# Worked problem: the smallest number of masks for a dense cut array

## Problem

A layer of identical cuts forms a square array with pitch $p$ = 64 nm in both directions. Two cuts may share a mask if their centres are at least $d$ = 90 nm apart.

The following conventions apply.

- All distances run from centre to centre, and a distance equal to $d$ is allowed.
- Each cut is printed whole by one of $N$ masks and sits at its nominal position. The distance rule is the same in every direction and is the sole constraint.
- A "large" array means the limit of an array that fills the plane.
- For a triangular array, the pitch $p$ is the nearest-neighbour distance.

**Tasks**

1. Derive a lower bound on $N$ for large square and triangular arrays.
2. Show that the triangular bound is met with equality when $(d/p)^2=a^2+ab+b^2$ for integers $a$ and $b$. Can the square bound be met with equality?
3. Evaluate the bound for the given array and find the smallest number of masks.
4. Repeat for a square array shrunk to $p'$ = 62 nm, with $d$ unchanged.
5. Find the smallest number of masks for triangular arrays at the same two pitches.

## Solution

### 1. The packing bound

Draw a disc of diameter $d$ around every cut centre on one mask. These centres are at least $d$ apart, so the discs do not overlap. Filling one mask is therefore a disc-packing problem.

Let $\eta_\ell$ be the largest fraction of a square of side $\ell$ that non-overlapping discs of diameter $d$ inside it can cover. Thue's theorem on the packing of equal discs in the plane states that, as $\ell\to\infty$, this fraction tends to that of touching discs on a triangular lattice. That lattice has one disc per cell of area $\sqrt3\,d^2/2$, so

$$
\eta_\infty=\frac{\pi d^2/4}{\sqrt3\,d^2/2}=\frac{\pi}{2\sqrt3}.
$$

Now take a square window of side $L$ containing $n$ cut centres, of which $n_k$ belong to mask $k$. The discs around these $n_k$ centres lie inside a concentric square of side $L+d$. Hence

$$
n_k\,\frac{\pi d^2}{4}\le \eta_{L+d}\,(L+d)^2 .
$$

Add this inequality over the $N$ masks, use $\sum_k n_k=n$, and solve for $N$:

$$
N\ge\frac{\pi d^2}{4\,\eta_{L+d}}\;\frac{n}{L^2}\;\frac{L^2}{(L+d)^2}.
$$

Let $A$ be the area per cut of the complete array. As $L\to\infty$, the ratio $n/L^2$ tends to $1/A$ and the last factor tends to 1. Inserting $\eta_\infty$ gives

$$
N\ge\frac{A_{\min}}{A},\qquad A_{\min}=\frac{\sqrt3}{2}\,d^2 . \tag{1}
$$

Here $A_{\min}$ is the smallest area per cut that a single mask can reach. The argument does not require the pattern on any mask to be periodic.

A triangular array has $A=\sqrt3\,p^2/2$ and a square array has $A=p^2$. Equation (1) becomes

$$
N\ge\left(\frac dp\right)^2\qquad\text{(triangular)}, \tag{2}
$$

$$
N\ge\frac{\sqrt3}{2}\left(\frac dp\right)^2\qquad\text{(square)}. \tag{3}
$$

Since $N$ is an integer, each bound may be rounded up.

### 2. When equality is possible

Write the sites of the triangular array as $i\,\mathbf e_1+j\,\mathbf e_2$ with integers $i$ and $j$. The basis vectors have length $p$ and enclose the angle $\pi/3$, so $\mathbf e_1\cdot\mathbf e_2=p^2/2$. For integers $a$ and $b$, not both zero, define

$$
\mathbf u=a\,\mathbf e_1+b\,\mathbf e_2,\qquad |\mathbf u|^2=(a^2+ab+b^2)\,p^2 .
$$

A rotation by $\pi/3$ takes $\mathbf e_1$ to $\mathbf e_2$ and $\mathbf e_2$ to $\mathbf e_2-\mathbf e_1$. It therefore takes $\mathbf u$ to another lattice vector,

$$
\mathbf v=-b\,\mathbf e_1+(a+b)\,\mathbf e_2 .
$$

The pair $\mathbf u,\mathbf v$ generates a triangular sublattice with nearest distance $|\mathbf u|$. The number of shifted copies of this sublattice that make up the full array equals the ratio of the cell areas:

$$
\det\begin{pmatrix}a&-b\\ b&a+b\end{pmatrix}=a^2+ab+b^2 .
$$

Put each copy on its own mask. If $(d/p)^2=a^2+ab+b^2$, then $|\mathbf u|=d$, the distance rule is obeyed, and $N=(d/p)^2$. This is equality in (2). The pairs $(a,b)=(1,1)$, $(2,0)$ and $(2,1)$ give 3, 4 and 7 masks.

In a square array, every squared distance between cuts is an integer multiple of $p^2$. Let $Kp^2$ be the smallest such squared distance that is at least $d^2$. A valid split then also obeys the rule with $d$ replaced by $\sqrt K\,p$, so (3) gives $N\ge\sqrt3\,K/2$. The right side is irrational and $N$ is an integer, so

$$
N>\frac{\sqrt3}{2}\,K\ge\frac{\sqrt3}{2}\left(\frac dp\right)^2 .
$$

Thus (3) is a strict inequality before rounding.

### 3. The given square array

The two areas in (1) are

$$
A=(64\ \text{nm})^2=4096\ \text{nm}^2,
$$

$$
A_{\min}=\frac{\sqrt3}{2}\,(90\ \text{nm})^2=7015\ \text{nm}^2 .
$$

The units cancel in their ratio:

$$
N\ge 7015\ \text{nm}^2\,/\,4096\ \text{nm}^2=1.71.
$$

At least two masks are needed. To show that two suffice, label the cuts by their positions $(ip,jp)$ and assign them as a checkerboard: even $i+j$ on one mask, odd $i+j$ on the other.

For two cuts on the same mask, $\Delta i+\Delta j$ is even. Then $\Delta i^2+\Delta j^2$ is also even, and for distinct cuts it is at least 2. The closest same-mask pairs are the diagonal neighbours, at

$$
\sqrt2\,p=90.51\ \text{nm}\;>\;90\ \text{nm}.
$$

The rule is met with a margin of 0.51 nm. **The smallest number of masks is two.**

### 4. The shrunk square array

The checkerboard is valid as long as $\sqrt2\,p\ge d$, that is, down to the pitch

$$
p_c=\frac{d}{\sqrt2}=63.64\ \text{nm}.
$$

This is 0.36 nm below the original pitch. At $p'$ = 62 nm, equation (3) gives $N\ge$ 1.82, which still rounds up to two. The diagonal, however, is now 87.68 nm, which is less than $d$.

Consider the four cuts at the corners of one unit cell. All four sides and both diagonals are shorter than $d$, so no two of these cuts can share a mask. At least four masks are needed.

Four also suffice. Assign each cut by the pair $(i\bmod 2,\ j\bmod 2)$. Each mask then carries a square array of pitch $2p'$ = 124 nm, which exceeds $d$. **The smallest number of masks is four.**

The same argument holds throughout $d/2\le p<d/\sqrt2$. The minimum therefore jumps from two to four as the pitch falls below $p_c$. The right side of (3) does not exceed 2 until the pitch falls below $3^{1/4}d/2$ = 59.22 nm, so satisfying the packing bound is necessary but not sufficient.

The pitch $p$ of the square array is varied in the figure at fixed $d$ = 90 nm, to compare the smallest number of masks with the packing bound (3) before and after rounding up. The bound rises smoothly as the pitch shrinks, whereas the true minimum jumps from two to four at $p_c$ = 63.64 nm. Between 59.22 nm and $p_c$, the rounded bound is still two, only half the number of masks needed.

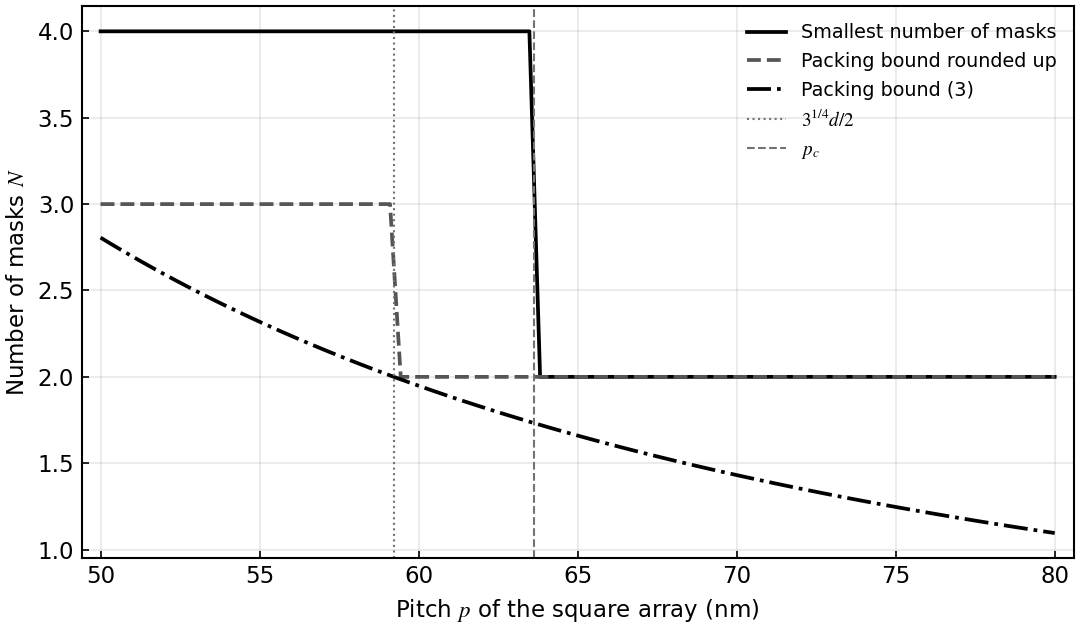

### 5. The triangular arrays

Equation (2) gives $N\ge$ 1.98 at 64 nm and $N\ge$ 2.11 at 62 nm. Both pitches are less than $d$, so the three cuts of an elementary triangle need three different masks.

The construction of part 2 with $(a,b)=(1,1)$ uses three masks and has a same-mask distance of $\sqrt3$ times the pitch. This is 110.9 nm and 107.4 nm for the two arrays, and both exceed $d$. **The smallest number of masks is three at both pitches.**

## Results

All rows use $d$ = 90 nm.

| Array | Pitch (nm) | Packing bound | Bound rounded up | Smallest $N$ | Same-mask distance of the split (nm) |
|---|---|---|---|---|---|
| Square | 64 | 1.71 | 2 | 2 | 90.5 |
| Square | 62 | 1.82 | 2 | 4 | 124.0 |
| Triangular | 64 | 1.98 | 2 | 3 | 110.9 |
| Triangular | 62 | 2.11 | 3 | 3 | 107.4 |

Each split remains valid on any finite part of its array. The smallest counts therefore also hold for a finite array that contains the group of cuts forcing them: a nearest-neighbour pair for two masks, an elementary triangle for three, and the four corners of a unit cell for four.